**The offset voltage, and the charge states at the edge of the ladder**

Dear Marta,

The offset voltage of your normal-state aluminium double junction follows from averaging tunnel rates that are linear in energy, and the assumption to examine is that this linear law holds in every charge state the island visits. Dropping it gives a correction that depends on the gate, always lowers the apparent offset, and reaches one twelfth of the offset at a bias of three times the offset.

**Conventions and premises**

I write $e>0$ and count voltages positive when they drive electrons forward, from the left lead to the right lead. The island has total capacitance $C_\Sigma=C_1+C_2+C_g$, here 0.4 fF. The premises are those of orthodox theory: sequential tunnelling, constant tunnel resistances $R_j$, ideal voltage sources, a continuous electron spectrum, and electrons in equilibrium at temperature $T$. All metal is in the normal state.

**The derivation up to the assumption**

Let $v_j$ be the voltage across junction $j$ before a hop, and let one forward hop lower it by $\Delta$. Electrostatics is linear, so the energy gained in the hop is $e$ times the mean of the voltages before and after:

$$W_j = e v_j - \tfrac12 e\Delta .$$

For the transistor the island potential shifts by $\Delta=e/C_\Sigma$. For $N$ equal junctions of capacitance $C$ without stray capacitance, the hopping charge sees its own junction in parallel with the other $N-1$ in series. That total is $CN/(N-1)$, so $\Delta=(N-1)e/(NC)$.

The forward rate is $f(W_j)/(e^2R_j)$ with

$$f(W)=\frac{W}{1-e^{-W/k_BT}},\qquad f(W)=W+f(-W).$$

A backward hop from the same state gains $-ev_j-\tfrac12e\Delta=-W_j-e\Delta$. The net forward rate through junction $j$, multiplied by $e^2R_j$, is therefore

$$W_j+\big[f(-W_j)-f(-W_j-e\Delta)\big].$$

Here the assumption enters. The short derivation keeps $W_j$ and discards the bracket. In a steady state the same mean current $I$ passes every junction, so averaging gives $IR_j=\langle v_j\rangle-\Delta/2$. The junction voltages add up to $V$, and the sum over junctions is

$$I=\frac{V-V_{\rm off}}{R_\Sigma},\qquad V_{\rm off}=\frac{N\Delta}{2},\qquad R_\Sigma=\sum_j R_j .$$

This is $e/C_\Sigma$ for the transistor, with no gate charge in it, and $(N-1)e/2C$ for the array. For your device $V_{\rm off}=$ 0.401 mV.

**Keeping the bracket**

With the bracket retained, the same averaging gives

$$I R_\Sigma = V-V_{\rm off}+\delta,\qquad \delta=\frac1e\sum_j\big\langle f(-W_j)-f(-W_j-e\Delta)\big\rangle .$$

The function $f$ increases with its argument, because the sign of its derivative is that of $e^{w}-1-w$ with $w=W/k_BT$. Hence $\delta>0$ at any $T>0$: the current lies above the offset line, and $V-IR_\Sigma$ lies below $V_{\rm off}$.

As $T\to0$, $f(W)$ becomes $W$ for positive $W$ and zero otherwise. The bracket then vanishes wherever $W_j\ge0$. Where $W_j$ is negative, the forward hop is blocked and its rate is zero, while the linear law enters a negative rate. Discarding the bracket thus requires more than the absence of backward hops: the forward hop must also be allowed in every occupied state.

**The transistor at $V=3e/C_\Sigma$**

Take equal junctions, $C_1=C_2$ and $R_1=R_2$, with bias $\pm V/2$ on the leads. Let $n$ be the number of excess electrons on the island and $q$ the gate charge in units of $e$, positive when it attracts electrons. Then

$$v_{1,2}=\frac V2\mp\frac{e}{C_\Sigma}(n-q).$$

Write $t$ for the fractional part of $q$, $0\le t<1$, and number the charge states by $k=n+1-\lfloor q\rfloor$. At $V=3e/C_\Sigma$ the two forward gains, in units of $e^2/C_\Sigma$, are

$$W_1=2+t-k,\qquad W_2=k-t .$$

Junction 1 raises $k$ and junction 2 lowers it. At $T\to0$ the island stays within $k=0,1,2,3$: from $k=3$ junction 1 is blocked, and from $k=0$ junction 2 is blocked or has zero gain. Backward hops gain $-W_j-1$ in these units, which is not positive in any of the four states. All backward rates are therefore zero, and what remains of the bracket comes from blocked forward hops.

In a steady state the upward flow from $k$ equals the downward flow from $k+1$:

$$P_k\,(2+t-k)=P_{k+1}\,(k+1-t).$$

The probabilities are therefore proportional to

- $P_0:\ (1-t)(2-t)(3-t)$
- $P_1:\ (2+t)(2-t)(3-t)$
- $P_2:\ (2+t)(1+t)(3-t)$
- $P_3:\ (2+t)(1+t)\,t$

These weights add up to $6\,[4-t(1-t)]$. In state 3 junction 1 has $-W_1=1-t$, and in state 0 junction 2 has $-W_2=t$, so

$$\delta=\frac{e}{C_\Sigma}\big[(1-t)P_3+tP_0\big].$$

The weighted numerator is $2t(1-t)\,[4-t(1-t)]$. The long factor cancels and leaves

$$\boxed{\;\delta=\frac{e}{C_\Sigma}\,\frac{t(1-t)}{3}\qquad (V=3e/C_\Sigma,\ T\to0)\;}$$

The correction is a parabola in the fractional gate charge. It vanishes at integer $q$ and is largest at half-integer $q$, where it equals $V_{\rm off}/12$.

**Its size in your device**

The bias $3e/C_\Sigma$ is 1.20 mV, and the largest correction there is 33.4 µV, or 8.33 percent of the offset. Suppose you know $R_\Sigma$ independently, measure one current at this bias with the gate at half-integer $q$, and set $V-IR_\Sigma$ equal to $e/C_\Sigma$. You would infer a capacitance of 0.436 fF instead of 0.4 fF.

**How it dies away with bias**

Let $V=(L+1)e/C_\Sigma$ with $L$ an even positive integer, and keep the gate at $t=\tfrac12$. The states are now $k=0,\dots,L+1$, with upward gain $L+\tfrac12-k$ and downward gain $k-\tfrac12$ in units of $e^2/C_\Sigma$. Flow balance is solved by the weights

$$w_k=\frac{\Gamma(L+1)}{\Gamma(k+\frac12)\,\Gamma(L+\frac32-k)} .$$

Each end state has one blocked hop with $-W=\tfrac12$, and the two ends are equally probable. The correction is therefore $\delta=(e/C_\Sigma)P_0$, where $P_0=w_0/\sum_k w_k$.

The $w_k$, continued to all integers $k$, are the Fourier coefficients of $(1+e^{i\theta})^Le^{i\theta/2}$ on $-\pi<\theta<\pi$. Setting $\theta=0$ shows that the complete sum is $2^L$. The terms beyond each end of the ladder alternate in sign and shrink, starting with $-w_0/(2L+3)$. The sum over the ladder therefore exceeds $2^L$ by less than $2w_0/(2L+3)$. To leading order,

$$\delta\simeq\frac{e}{C_\Sigma}\,\frac{2^{-L}\,\Gamma(L+1)}{\sqrt\pi\;\Gamma(L+\frac32)} .$$

Raising the bias by $2e/C_\Sigma$ multiplies this expression by $\tfrac14(L+1)(L+2)/[(L+\tfrac32)(L+\tfrac52)]$, which is less than one quarter. For your capacitance, at $T\to0$ and $t=\tfrac12$:

| $V$ in units of $e/C_\Sigma$ | $V$ (mV) | $\delta$ from the ladder (µV) | leading term (µV) |
|---|---|---|---|
| 3 | 1.20 | 33.4 | 34.0 |
| 5 | 2.00 | 6.46 | 6.48 |
| 7 | 2.80 | 1.36 | 1.36 |
| 9 | 3.60 | 0.298 | 0.298 |

At the last bias the correction is below 1 µV.

**What a finite temperature changes**

Take electrons at 0.1 K, for which $k_BT$ is 0.0215 of $e^2/C_\Sigma$, and return to $V=3e/C_\Sigma$. At $t=\tfrac12$ every blocked hop costs at least $e^2/2C_\Sigma$. Solving the balance equations with thermal rates in both directions through both junctions gives $\delta=$ 33.4 µV, which agrees with the zero-temperature value to the figures shown.

At $t=0$ the zero-temperature correction vanishes, so the thermal part comes first. The states $k=0,1,2$ then have probabilities $\tfrac14,\tfrac12,\tfrac14$. In state 2 junction 1 has zero gain, and $f(0)=k_BT$, which contributes $\tfrac14k_BT$ to $e\delta$. The same hop feeds state 3, which empties through junction 2 with gain $3e^2/C_\Sigma$. To first order in $k_BT$,

$$P_3=\frac14\,\frac{k_BT}{3e^2/C_\Sigma}.$$

In state 3 the bracket is $e^2/C_\Sigma$ to lowest order, which contributes another $\tfrac1{12}k_BT$. The upper end thus gives $\tfrac13k_BT$, the lower end gives the same by symmetry, and

$$\delta(t=0)\simeq\frac{2k_BT}{3e}.$$

That is 5.74 µV at 0.1 K. Sweeping the gate from integer to half-integer $q$ at fixed bias should therefore change $V-IR_\Sigma$ by about 28 µV, with the lower value at half-integer $q$.

The plot below shows $\delta$ over one period of the gate at $V=3e/C_\Sigma$ and $C_\Sigma=$ 0.4 fF, both for $T\to0$ and from the thermal balance equations at 0.1 K. Temperature lifts the correction near integer $q$, at the two ends of the plot, while around half-integer $q$ the two curves coincide.

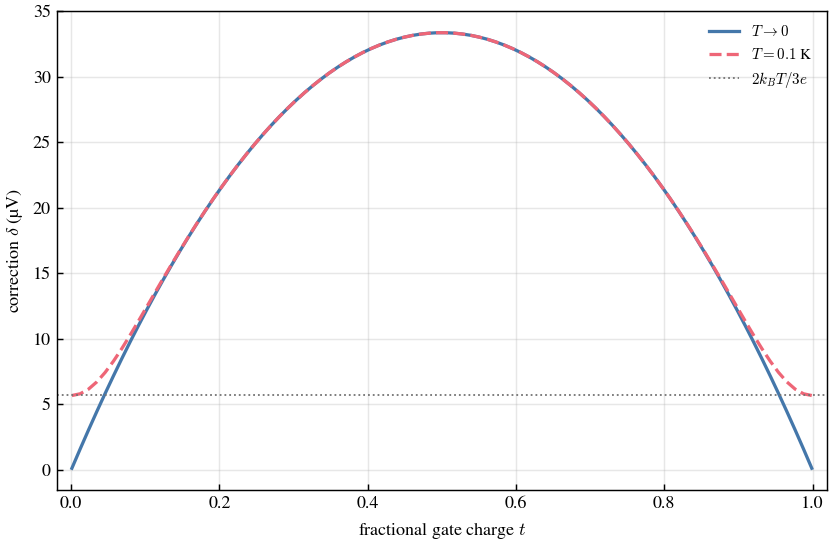

**For your measurement**

Within these premises, a gate sweep at fixed bias tests the assumption directly: any gate dependence of $V-IR_\Sigma$ is a change in $\delta$, since $V_{\rm off}$ contains no gate charge. If you extract $C_\Sigma$ from the offset, take the current at $9e/C_\Sigma$ rather than at $3e/C_\Sigma$. With the gate at half-integer $q$ and cold electrons, this reduces the error in the offset from 33.4 µV to 0.298 µV.

Yours,
Henrik